# Relativistic enhancement of a one-bond spin–spin coupling constant

**Problem.** Two nuclei A and B are joined by a bond in a closed-shell molecule. Derive the reduced coupling constant $K_{AB}$ in the Pople–Santry model with Dirac $s_{1/2}$ orbitals. Show that, at fixed bonding coefficients, it equals the nonrelativistic constant multiplied by one factor for each atom, and find that factor. Evaluate the enhancement of $K(\mathrm{XH})$ along CH₄, SiH₄, GeH₄, SnH₄ and PbH₄.

## 1. Conventions and premises

SI units are used. The electron has mass $m$ and charge $-e$, and $\mu_B=e\hbar/2m$ is the Bohr magneton. With the Bohr radius $a_0$ and the fine-structure constant $\alpha$, the reduced Compton wavelength is $\lambda=\hbar/mc=\alpha a_0$. For a nucleus of charge number $Z$ we write

$$\zeta=Z\alpha,\qquad \gamma=\sqrt{1-\zeta^2}.$$

The nonrelativistic limit of an orbital is the limit $c\to\infty$ at fixed $Z$ and $a_0$, in which $\zeta\to0$ and $\gamma\to1$. The labels "rel" and "nr" distinguish the two theories.

The nuclear magnetic moments $\boldsymbol\mu_A$ and $\boldsymbol\mu_B$ enter the electronic problem as fixed vectors. The reduced coupling constant is defined by the part of the electronic energy that is bilinear in them,

$$E_{AB}=K_{AB}\,\boldsymbol\mu_A\cdot\boldsymbol\mu_B . \tag{1}$$

Section 3 shows that the bilinear energy of the model has this isotropic form. The unit of $K_{AB}$ is T² J⁻¹, and a positive value favours antiparallel moments.

The model consists of six premises.

**P1. Nuclei.** The nuclei are fixed point charges and point magnetic dipoles. Each has $Z\alpha<\sqrt3/2$, which is the same as $\gamma>1/2$.

**P2. Electrons.** Independent electrons fill molecular orbitals in pairs, and a gap separates the filled orbitals from the empty ones. The molecular orbitals are combinations of orthonormal valence atomic orbitals, with one $s$ orbital on each atom. The coefficients are real and are the same for both spin projections. Perturbation sums run over these molecular orbitals.

**P3. One-centre hyperfine interaction.** The matrix elements of the hyperfine operator of a nucleus are kept between the two spin states of the valence $s$ orbital of the same atom. Its other matrix elements are set to zero.

**P4. Shape of the $s$ orbitals.** For an atom with a core, the valence $s$ orbital is represented in the hyperfine integral by the solution for the bare Coulomb potential of the nucleus at zero binding energy. For hydrogen it is the normalised $1s$ ground state of the Coulomb potential.

**P5. Amplitude.** The zero-energy solution cannot be normalised, so its scale has to be supplied. The envelope of its oscillation far from the nucleus is taken to be the same in both theories.

**P6. Fixed bonding.** The molecular-orbital coefficients and the orbital energies are the same in both theories.

## 2. Hyperfine matrix element of an $s_{1/2}$ orbital

### The radial equations

With energies $\varepsilon$ measured from $mc^2$, the Dirac Hamiltonian in a central potential energy $V(r)$ is

$$\hat H=\begin{pmatrix}V& c\,\boldsymbol\sigma\cdot\mathbf p\\ c\,\boldsymbol\sigma\cdot\mathbf p& V-2mc^2\end{pmatrix},$$

where $\boldsymbol\sigma$ denotes the Pauli matrices. Let $\mathbf n=\mathbf r/r$, and let $\xi$ be a constant two-component spinor of unit norm. An $s_{1/2}$ orbital is written with real radial functions $P$ and $Q$ as

$$\psi_\xi=\frac{1}{\sqrt{4\pi}\,r}\begin{pmatrix}P(r)\,\xi\\ -iQ(r)\,(\boldsymbol\sigma\cdot\mathbf n)\,\xi\end{pmatrix}. \tag{2}$$

A bound state is normalised by $\int_0^\infty(P^2+Q^2)\,dr=1$. The two independent choices of $\xi$ give the two spin states of the orbital.

For any radial function $f$,

$$(\boldsymbol\sigma\cdot\nabla)f=f'\,\boldsymbol\sigma\cdot\mathbf n,\qquad (\boldsymbol\sigma\cdot\nabla)\,(f\,\boldsymbol\sigma\cdot\mathbf n)=f'+\frac{2f}{r}.$$

We apply the first identity to $f=P/r$ and the second to $f=Q/r$. The lower and upper rows of $\hat H\psi=\varepsilon\psi$ then become

$$P'-\frac Pr=\frac{2mc^2+\varepsilon-V}{\hbar c}\,Q,\qquad Q'+\frac Qr=-\frac{\varepsilon-V}{\hbar c}\,P. \tag{3}$$

### The magnetic perturbation

By P1 a nuclear moment $\boldsymbol\mu$ at the origin produces the vector potential

$$\mathbf A=\frac{\mu_0}{4\pi}\,\frac{\boldsymbol\mu\times\mathbf n}{r^2}.$$

The substitution $\mathbf p\to\mathbf p+e\mathbf A$ adds to $\hat H$ the hyperfine operator

$$\hat w=ec\begin{pmatrix}0&\boldsymbol\sigma\cdot\mathbf A\\ \boldsymbol\sigma\cdot\mathbf A&0\end{pmatrix}.$$

This operator is linear in the moment, and it connects the upper component with the lower one. Between two spin states $\eta$ and $\xi$ of the orbital (2), the two off-diagonal blocks combine into a commutator:

$$\psi_\eta^\dagger\,\hat w\,\psi_\xi=ec\,\frac{PQ}{4\pi r^2}\,\eta^\dagger\left(-i\,[\boldsymbol\sigma\cdot\mathbf A,\ \boldsymbol\sigma\cdot\mathbf n]\right)\xi .$$

The Pauli algebra gives $-i[\boldsymbol\sigma\cdot\mathbf A,\boldsymbol\sigma\cdot\mathbf n]=2\,\boldsymbol\sigma\cdot(\mathbf A\times\mathbf n)$, and the double vector product is

$$\mathbf A\times\mathbf n=\frac{\mu_0}{4\pi r^2}\,\big[\mathbf n(\mathbf n\cdot\boldsymbol\mu)-\boldsymbol\mu\big].$$

The average of $n_jn_k$ over directions is $\delta_{jk}/3$, so the bracket averages to $-\tfrac23\boldsymbol\mu$. Integration with the volume element $4\pi r^2dr$ yields

$$\langle\psi_\eta|\hat w|\psi_\xi\rangle=-\frac43\,ec\,\frac{\mu_0}{4\pi}\,\eta^\dagger(\boldsymbol\sigma\cdot\boldsymbol\mu)\,\xi\int_0^\infty\frac{PQ}{r^2}\,dr. \tag{4}$$

We define a quantity with the dimension of a number density, the hyperfine density

$$D=-\frac{1}{\pi\lambda}\int_0^\infty\frac{PQ}{r^2}\,dr. \tag{5}$$

Since $ec\lambda=2\mu_B$, equation (4) takes the form

$$\langle\psi_\eta|\hat w|\psi_\xi\rangle=b\;\eta^\dagger(\boldsymbol\sigma\cdot\boldsymbol\mu)\,\xi,\qquad b=\frac23\,\mu_0\mu_B\,D. \tag{6}$$

### The nonrelativistic limit

Let $R=P/r$. For $c\to\infty$ at fixed $r$, the term $2mc^2$ dominates the numerator in the first of equations (3), which gives $Q=\tfrac12\lambda\,rR'$. With this form of $Q$, the integrand of (5) is a total derivative, and for an $R$ that vanishes at infinity

$$D^{\rm nr}=-\frac1{2\pi}\int_0^\infty RR'\,dr=\frac{R(0)^2}{4\pi}=|\psi_s(0)|^2. \tag{7}$$

Equation (6) is then the Fermi contact interaction. The matrix element thus has the same spin structure in both theories, and the passage from one to the other consists in replacing the contact density $|\psi_s(0)|^2$ by the hyperfine density $D$.

## 3. The coupling constant in second order

Label the filled molecular orbitals by $i$ and the empty ones by $a$. Let $c_{Ai}$ be the coefficient of the valence $s$ orbital of atom A in orbital $i$, and similarly for the other labels. By P2, P3 and (6),

$$\langle a\eta|\hat w_A+\hat w_B|i\xi\rangle=\eta^\dagger M_{ai}\,\xi,$$

$$M_{ai}=b_A\,c_{Aa}c_{Ai}\;\boldsymbol\sigma\cdot\boldsymbol\mu_A+b_B\,c_{Ba}c_{Bi}\;\boldsymbol\sigma\cdot\boldsymbol\mu_B .$$

The first-order energy vanishes, because each orbital is filled with both spin states and the Pauli matrices are traceless. The gap in P2 makes the ground-state determinant nondegenerate, so Rayleigh–Schrödinger perturbation theory applies. A one-electron operator connects this determinant with the singly excited ones, and their excitation energies are $\varepsilon_a-\varepsilon_i$. The second-order energy is therefore

$$E^{(2)}=\sum_{i,a}\sum_{\xi,\eta}\frac{|\eta^\dagger M_{ai}\,\xi|^2}{\varepsilon_i-\varepsilon_a}=\sum_{i,a}\frac{\operatorname{tr}M_{ai}^2}{\varepsilon_i-\varepsilon_a}.$$

In the last step the spin sums run over an orthonormal pair of spinors, and $M_{ai}$ is Hermitian.

The square of $M_{ai}$ contains two cross terms. Each has the spin trace

$$\operatorname{tr}\big[(\boldsymbol\sigma\cdot\boldsymbol\mu_A)(\boldsymbol\sigma\cdot\boldsymbol\mu_B)\big]=2\,\boldsymbol\mu_A\cdot\boldsymbol\mu_B .$$

The bilinear energy is consequently $E_{AB}=b_Ab_B\,\pi_{AB}\,\boldsymbol\mu_A\cdot\boldsymbol\mu_B$, where

$$\pi_{AB}=4\sum_{i,a}\frac{c_{Ai}\,c_{Aa}\,c_{Bi}\,c_{Ba}}{\varepsilon_i-\varepsilon_a} \tag{8}$$

is the mutual polarisability of the two $s$ orbitals. Equation (8) fixes its sign convention. The energy has the isotropic form (1), and inserting $b_A$ and $b_B$ from (6) gives

$$K_{AB}=\frac49\,\mu_0^2\mu_B^2\,D_A\,D_B\,\pi_{AB}. \tag{9}$$

With (7), this is the Pople–Santry formula

$$K_{AB}^{\rm nr}=\frac49\,\mu_0^2\mu_B^2\,|\psi_{sA}(0)|^2\,|\psi_{sB}(0)|^2\,\pi_{AB}. \tag{10}$$

Equation (9) separates the coupling into two atomic quantities and one bonding quantity. The separation arises because $b_A$ and $b_B$ do not depend on $i$ or $a$ and can be taken out of the sum. It remains to calculate $D$.

## 4. The valence orbital near a nucleus

### Reduction to Bessel's equation

Following P4, put $V=-Ze^2/(4\pi\epsilon_0r)=-\zeta\hbar c/r$ and $\varepsilon=0$ in (3). Introduce the variable and the operator

$$x=\sqrt{\frac{8Zr}{a_0}},\qquad \hat d=r\frac{d}{dr}=\frac x2\,\frac{d}{dx}.$$

The variable $x$ does not contain $c$, so it is the same in both theories. Since $Z/a_0=\zeta/\lambda$, we have $2r/\lambda=x^2/4\zeta$. Multiplied by $r$, equations (3) read

$$(\hat d-1)P=\Big(\frac{x^2}{4\zeta}+\zeta\Big)Q,\qquad (\hat d+1)Q=-\zeta P. \tag{11}$$

Apply $\hat d-1$ to the second equation and use the first to eliminate $P$:

$$(\hat d^{\,2}-1)Q=-\Big(\frac{x^2}{4}+\zeta^2\Big)Q .$$

After multiplication by 4 and use of $1-\zeta^2=\gamma^2$, this is Bessel's equation of order $2\gamma$,

$$x^2\frac{d^2Q}{dx^2}+x\frac{dQ}{dx}+(x^2-4\gamma^2)\,Q=0.$$

Its second solution $Y_{2\gamma}(x)$ behaves as $r^{-\gamma}$ at the origin. For $\gamma>1/2$ that solution is not square integrable there, so P1 excludes it. Hence $Q$ is proportional to $J_{2\gamma}(x)$, and $P$ follows from the second of equations (11):

$$Q=-C\zeta\,J_{2\gamma}(x),\qquad P=C\Big[J_{2\gamma}(x)+\frac x2\,J_{2\gamma}'(x)\Big]. \tag{12}$$

Here $C$ is a constant, and a prime on a Bessel function denotes the derivative with respect to $x$. The recurrence $xJ_\nu'=xJ_{\nu-1}-\nu J_\nu$ gives the equivalent form

$$P=C\Big[(1-\gamma)\,J_{2\gamma}(x)+\frac x2\,J_{2\gamma-1}(x)\Big]. \tag{13}$$

### Behaviour at the nucleus

In the nonrelativistic limit, (13) becomes $P=C\,(x/2)J_1(x)$. For small $x$ we have $J_1\simeq x/2$, so $P\simeq Cx^2/4=2CZr/a_0$. Thus $R(0)=2CZ/a_0$, and (7) gives

$$|\psi_s(0)|^2=\frac{(C^{\rm nr})^2Z^2}{\pi a_0^2}. \tag{14}$$

For $\gamma<1$, both functions in (12) start as $x^{2\gamma}$, that is as $r^\gamma$. The Dirac density $(P^2+Q^2)/4\pi r^2$ then diverges at the nucleus as $r^{2\gamma-2}$, and no finite contact density exists that could be inserted in (10). The integrand of (5) follows the same power of $r$. It is integrable at the origin when $2\gamma-2>-1$, which is the condition $\gamma>1/2$ of P1.

### Behaviour far from the nucleus

For large $x$ the Bessel function has the asymptotic form $J_\nu\simeq\sqrt{2/\pi x}\,\cos(x-\nu\pi/2-\pi/4)$. The term with the derivative carries an extra factor $x$ and dominates $P$ in (12):

$$P\simeq-C\sqrt{\frac{x}{2\pi}}\;\sin\!\Big(x-\gamma\pi-\frac\pi4\Big).$$

The envelope of $Q$ is smaller than that of $P$ by the factor $2\zeta/x$, which tends to zero. The parameter $\gamma$ appears in the phase of $P$ and is absent from its envelope. Premise P5 therefore means

$$C^{\rm rel}=C^{\rm nr}. \tag{15}$$

## 5. Evaluation of the hyperfine integral

From $r=a_0x^2/8Z$ it follows that $dr/r^2=(16Z/a_0)\,dx/x^3$. Writing $J$ for $J_{2\gamma}(x)$ and inserting (12), we obtain

$$\int_0^\infty\frac{PQ}{r^2}\,dr=-\frac{16Z\zeta C^2}{a_0}\int_0^\infty\Big(\frac{J^2}{x^3}+\frac{JJ'}{2x^2}\Big)dx .$$

The second term is integrated by parts, with $JJ'=\tfrac12(J^2)'$:

$$\int_0^\infty\frac{JJ'}{2x^2}\,dx=\Big[\frac{J^2}{4x^2}\Big]_0^\infty+\frac12\int_0^\infty\frac{J^2}{x^3}\,dx .$$

At infinity the boundary term falls off as $x^{-3}$. At the origin it behaves as $x^{4\gamma-2}$ and vanishes because $\gamma>1/2$. The two terms together are thus $3/2$ times the first, and

$$\int_0^\infty\frac{PQ}{r^2}\,dr=-\frac{24Z\zeta C^2}{a_0}\int_0^\infty\frac{J^2}{x^3}\,dx. \tag{16}$$

The remaining integral is a case of the Weber–Schafheitlin formula, valid for $2\nu+1>s>0$:

$$\int_0^\infty\frac{J_\nu(x)^2}{x^s}\,dx=\frac{\Gamma(s)\,\Gamma\!\left(\nu+\frac{1-s}{2}\right)}{2^s\,\Gamma\!\left(\frac{1+s}{2}\right)^2\,\Gamma\!\left(\nu+\frac{1+s}{2}\right)} .$$

For $s=3$ and $\nu=2\gamma$ its condition is again $\gamma>1/2$. With $\Gamma(3)=2$, $\Gamma(2)=1$ and $\Gamma(\nu+2)=(\nu+1)\,\nu\,(\nu-1)\,\Gamma(\nu-1)$, it gives

$$\int_0^\infty\frac{J^2}{x^3}\,dx=\frac{1}{4\nu(\nu^2-1)}=\frac{1}{8\gamma(4\gamma^2-1)} .$$

Insert this in (16) and then in (5), and use $\zeta/\lambda=Z/a_0$. The result is

$$D^{\rm rel}=\frac{(C^{\rm rel})^2Z^2}{\pi a_0^2}\,F,\qquad F=\frac{3}{\gamma\,(4\gamma^2-1)}. \tag{17}$$

At $\gamma=1$ we have $F=1$, so (17) goes over into the contact density (14), as (7) requires. Dividing (17) by (14) gives

$$\frac{D^{\rm rel}}{|\psi_s(0)|^2}=F\,\Big(\frac{C^{\rm rel}}{C^{\rm nr}}\Big)^2. \tag{18}$$

By (15), the ratio equals $F$.

## 6. The hydrogen partner

For hydrogen, P4 prescribes the bound $1s$ state, so its factor needs a separate calculation, which we carry out for general $Z$. With $V=-\zeta\hbar c/r$, equations (3) are solved by

$$P=N\,r^\gamma e^{-Zr/a_0},\qquad Q=-\frac{\zeta}{1+\gamma}\,P,\qquad \varepsilon=(\gamma-1)\,mc^2,$$

where $N$ is a normalisation constant. To verify this, use $\zeta^2=(1-\gamma)(1+\gamma)$. Both sides of the first equation then equal $[(\gamma-1)/r-\zeta/\lambda]P$, and both sides of the second equal $[(1-\gamma)/\lambda-\zeta/r]P$.

The same relation gives $P^2+Q^2=2P^2/(1+\gamma)$, so normalisation requires $\int_0^\infty P^2dr=(1+\gamma)/2$. Euler's integral for the gamma function gives

$$\frac{\int_0^\infty P^2\,r^{-2}\,dr}{\int_0^\infty P^2\,dr}=\Big(\frac{2Z}{a_0}\Big)^2\frac{\Gamma(2\gamma-1)}{\Gamma(2\gamma+1)}=\frac{2Z^2}{a_0^2\,\gamma(2\gamma-1)} .$$

Multiplying by $(1+\gamma)/2$ and by $Q/P=-\zeta/(1+\gamma)$, we find

$$\int_0^\infty\frac{PQ}{r^2}\,dr=-\frac{\zeta Z^2}{a_0^2\,\gamma(2\gamma-1)} .$$

The definition (5) turns this into

$$D^{\rm rel}_{1s}=\frac{Z^3}{\pi a_0^3}\,F_{1s},\qquad F_{1s}=\frac{1}{\gamma(2\gamma-1)}. \tag{19}$$

The prefactor $Z^3/\pi a_0^3$ is the contact density of the nonrelativistic $1s$ state. Thus $F_{1s}$ is the enhancement factor of this orbital. Comparison with (17) shows that $F/F_{1s}=3/(2\gamma+1)$, which tends to 1 as $\zeta\to0$.

## 7. The product rule

Divide (9) by (10) and insert (18) for each atom. For two atoms with cores, premises P1 to P4 give

$$\frac{K_{AB}^{\rm rel}}{K_{AB}^{\rm nr}}=F_AF_B\,\Big(\frac{C_A^{\rm rel}}{C_A^{\rm nr}}\Big)^2\Big(\frac{C_B^{\rm rel}}{C_B^{\rm nr}}\Big)^2\,\frac{\pi_{AB}^{\rm rel}}{\pi_{AB}^{\rm nr}} .$$

The two amplitude ratios equal 1 by P5, in the form (15). The polarisability (8) is built from coefficients and orbital energies, so its ratio equals 1 by P6. Under premises P1 to P6, therefore,

$$\boxed{\;\frac{K_{AB}^{\rm rel}}{K_{AB}^{\rm nr}}=F_AF_B,\qquad F=\frac{3}{\gamma(4\gamma^2-1)},\qquad \gamma=\sqrt{1-(Z\alpha)^2}\;} \tag{20}$$

For a hydrogen atom the factor is $F_H=F_{1s}$ from (19), taken at $Z=1$.

Three consequences follow.

**(a) The coupling grows in magnitude and keeps its sign.** Since $4\gamma^2-1=3-4\zeta^2$, the factor can be written

$$F=\frac{1}{\sqrt{1-\zeta^2}\,\left(1-\frac43\zeta^2\right)}. \tag{21}$$

Both factors in the denominator are positive and decrease from 1 as $\zeta$ increases in the range of P1. Hence $F$ exceeds 1 and rises with $Z$. The same argument applies to $F_{1s}$, whose denominator contains $\gamma$ and $2\gamma-1$.

**(b) The leading correction is quadratic in $Z\alpha$.** Expanding the two factors of (21) gives

$$F=\Big(1+\frac12\zeta^2+\dots\Big)\Big(1+\frac43\zeta^2+\dots\Big)=1+\frac{11}{6}\,\zeta^2+O(\zeta^4). \tag{22}$$

Every coefficient in both series is positive, so the truncated form is a lower bound on $F$.

**(c) The factor belongs to the atom.** It depends on the nuclear charge and contains neither the bonding parameters nor the nuclear moment. Within the model an element contributes the same factor to each of its bonds, and the coupling between two atoms of one element is enhanced by $F^2$.

## 8. Illustration: $K(\mathrm{XH})$ from CH₄ to PbH₄

### The bonding factor

Take a tetrahedral molecule XH₄. Its valence basis consists of one $s$ and three $p$ orbitals on X and four hydrogen orbitals $\phi_1,\dots,\phi_4$. The $s$ orbital has symmetry $a_1$, and the $p$ orbitals have symmetry $t_2$. The hydrogen orbitals form a $t_2$ set and the $a_1$ combination $\tfrac12(\phi_1+\phi_2+\phi_3+\phi_4)$. In the model the eight valence electrons fill the lower $a_1$ orbital and the lower $t_2$ set.

By symmetry the $s$ orbital of X has zero coefficient in the $t_2$ orbitals. The sum (8) thus reduces to one term, the excitation from the lower to the upper $a_1$ orbital.

Let $E_s$ and $E_h$ be the energies of the two $a_1$ basis functions, and put $\delta=E_s-E_h$. Let $\beta<0$ be the resonance integral between the $s$ orbital and one hydrogen orbital. The off-diagonal element of the $a_1$ block is $4\cdot\tfrac12\beta=2\beta$. The block and the separation $\Delta$ of its eigenvalues are

$$\begin{pmatrix}E_s&2\beta\\2\beta&E_h\end{pmatrix},\qquad \Delta=\sqrt{\delta^2+16\beta^2}.$$

The lower eigenvector is $(\cos\theta,\sin\theta)$ and the upper one is $(-\sin\theta,\cos\theta)$, with $\sin2\theta=4|\beta|/\Delta$ and $\cos2\theta=-\delta/\Delta$. A single hydrogen orbital has the coefficients $\tfrac12\sin\theta$ and $\tfrac12\cos\theta$ in these two molecular orbitals. Equation (8) gives

$$\pi_{XH}=\frac{4\,(\cos\theta)(-\sin\theta)\left(\tfrac12\sin\theta\right)\left(\tfrac12\cos\theta\right)}{-\Delta}=\frac{\sin^22\theta}{4\Delta}=\frac{4\beta^2}{\Delta^3}. \tag{23}$$

This is positive, so $K(\mathrm{XH})$ is positive in both theories. The parameters $\delta$ and $\beta$ may differ from one molecule to the next. By P6 they cancel from the ratio (20) for each molecule, and that ratio is fixed by the nuclear charges and $\alpha$.

### The enhancement factors

With $1/\alpha$ = 137.036, equation (19) gives $F_H$ = 1.000080. Using the zero-energy factor (17) for hydrogen instead would raise each product by the relative amount 1.8 × 10⁻⁵. The largest value of $Z\alpha$ in the series, that of lead, lies below $\sqrt3/2$, so P1 is satisfied throughout. Equations (20) and (22) give the following values.

| Molecule | $Z$ of X | $Z\alpha$ | $\gamma$ | $1+\frac{11}{6}\zeta^2$ | $F_X$ | $K^{\rm rel}/K^{\rm nr}=F_XF_H$ |
|---|---|---|---|---|---|---|
| CH₄ | 6 | 0.0438 | 0.9990 | 1.0035 | 1.0035 | 1.0036 |
| SiH₄ | 14 | 0.1022 | 0.9948 | 1.0191 | 1.0194 | 1.0195 |
| GeH₄ | 32 | 0.2335 | 0.9724 | 1.1000 | 1.1091 | 1.1092 |
| SnH₄ | 50 | 0.3649 | 0.9311 | 1.2441 | 1.3058 | 1.3059 |
| PbH₄ | 82 | 0.5984 | 0.8012 | 1.6564 | 2.3883 | 2.3885 |

The model coupling rises by 0.36 % in CH₄, by 11 % in GeH₄ and by 31 % in SnH₄, and it more than doubles in PbH₄. For lead the quadratic term of (22) supplies 47 % of $F-1$, and the higher powers of $Z\alpha$ supply the rest.

The full factor $F$ of (21) is compared below with its quadratic form (22) as a function of $Z$ at fixed $\alpha$, with points marking the five central atoms. The two curves stay close up to germanium, where the quadratic form lies only 0.82 % below $F$. Beyond it the full factor rises much more steeply, and the shortfall grows to 4.7 % at tin and 31 % at lead.

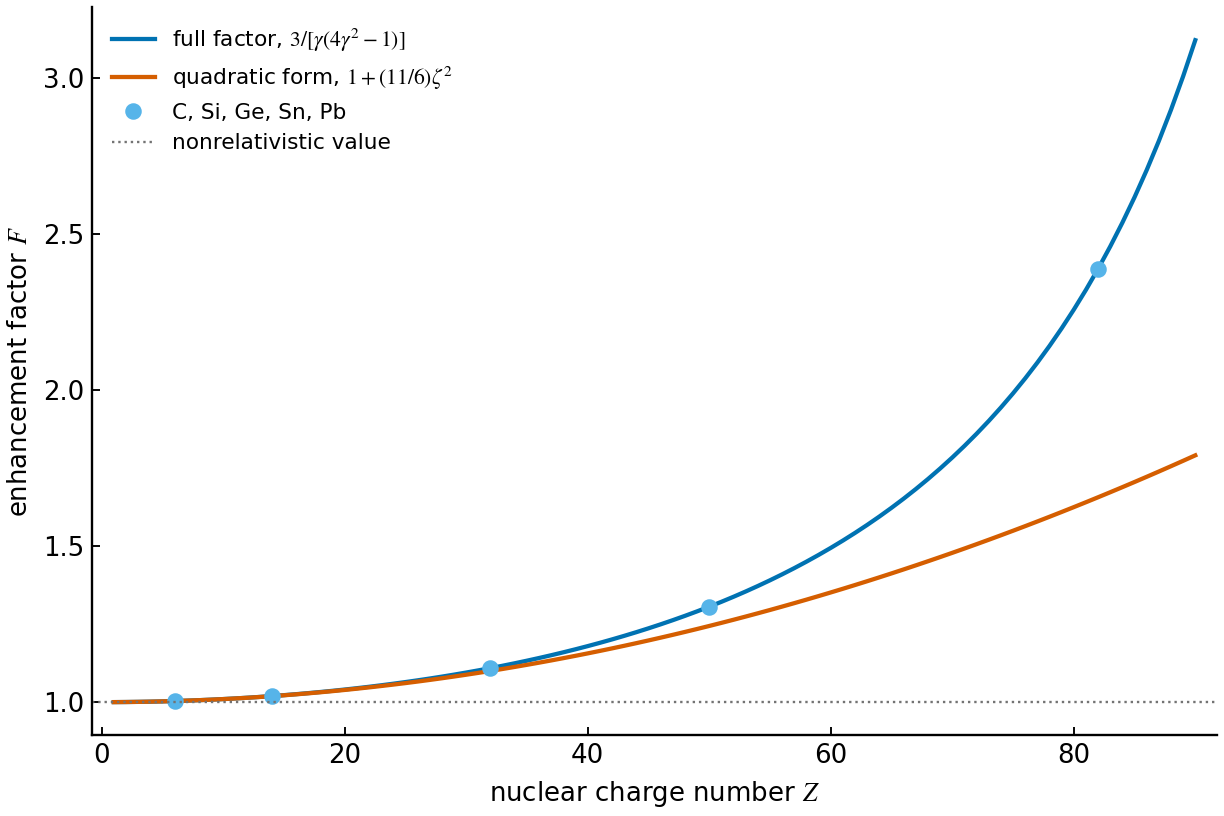

The hydrogen factor cancels when two members of the series are compared. Whatever the nonrelativistic value of the ratio $K(\mathrm{PbH})/K(\mathrm{SnH})$, the relativistic treatment multiplies it by $F_{\rm Pb}/F_{\rm Sn}$ = 1.83.

### The absolute scale

For a model of the last member, with $Z$ = 82, take the assumed parameters $\delta$ = −2 eV and $\beta$ = −2.5 eV, and an assumed nonrelativistic contact density on X of 20 $a_0^{-3}$. The contact density on hydrogen is $1/\pi a_0^3$. Then $\Delta$ = 10.2 eV, and (23) gives $\pi_{XH}$ = 0.0236 eV⁻¹.

Equation (10) gives the model value $K^{\rm nr}$ = 2.57 × 10²¹ T² J⁻¹. Multiplication by $F_XF_H$ = 2.39 gives the relativistic value of the same model, $K^{\rm rel}$ = 6.15 × 10²¹ T² J⁻¹.